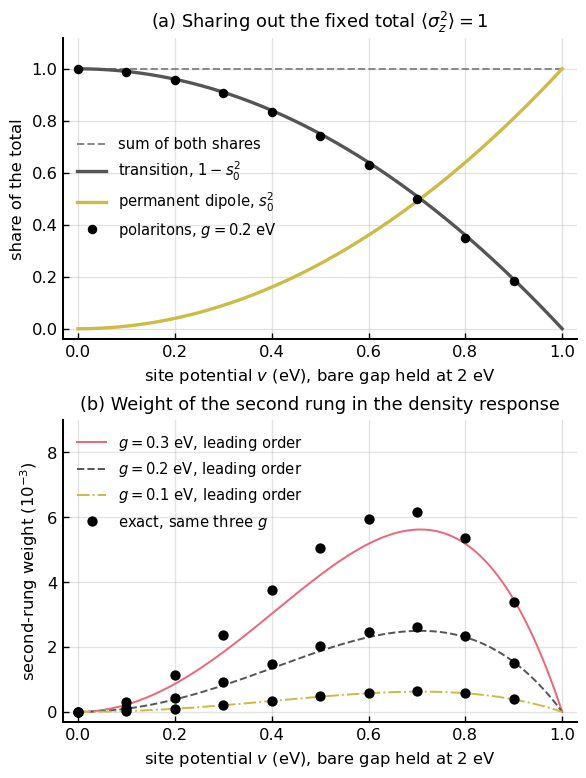

**Figure 1.** Single electron on two sites, resonantly coupled to one lossless cavity mode ($\omega=2$ eV). The hopping is adjusted with the site potential $v$ to hold the bare gap at 2 eV. **(a)** Division of $\langle\sigma_z^2\rangle=1$ in the uncoupled ground state between permanent dipole and transition; $\sigma_z=\pm1$ labels the sites and $s_0=\langle\sigma_z\rangle$. Circles: summed weight of the two polaritons at coupling $g=0.2$ eV. **(b)** Summed weight of the two second-rung states, near $2\omega$. Lines: leading order in $g$; circles: numerical diagonalization. Weights are squared matrix elements of $\sigma_z$ from the coupled ground state.

To make the second rung as bright as possible at a given coupling, $v$ should be set where the two solid curves in Fig. 1a cross. Reaching this rung from the ground state requires both a transition and a permanent dipole, and to leading order its weight is $(g/\omega)^2s_0^2(1-s_0^2)$. The two shares have a fixed sum, so their product is largest when they are equal. The best $v$ is therefore the same for all three lines in Fig. 1b, although their heights grow as $g^2$.

The maximum is broad, which leaves room for a second criterion. At $g=0.2$ eV, the circles at $v=0.6$ and $0.8$ eV show nearly equal second-rung weights, about $2.4\times10^{-3}$, but the polariton weights at these settings differ markedly (Fig. 1a). The lower potential suits an experiment that needs both sets of lines to be strong. The higher one suits a search for the second rung beside the polaritons: the leading-order weight ratio, $(g/\omega)^2s_0^2$, is larger there by $(0.8/0.6)^2\approx1.8$, and it continues to rise beyond the maximum in Fig. 1b. These choices apply to a single emitter; cavity loss can still bury the weak lines in the polariton tails.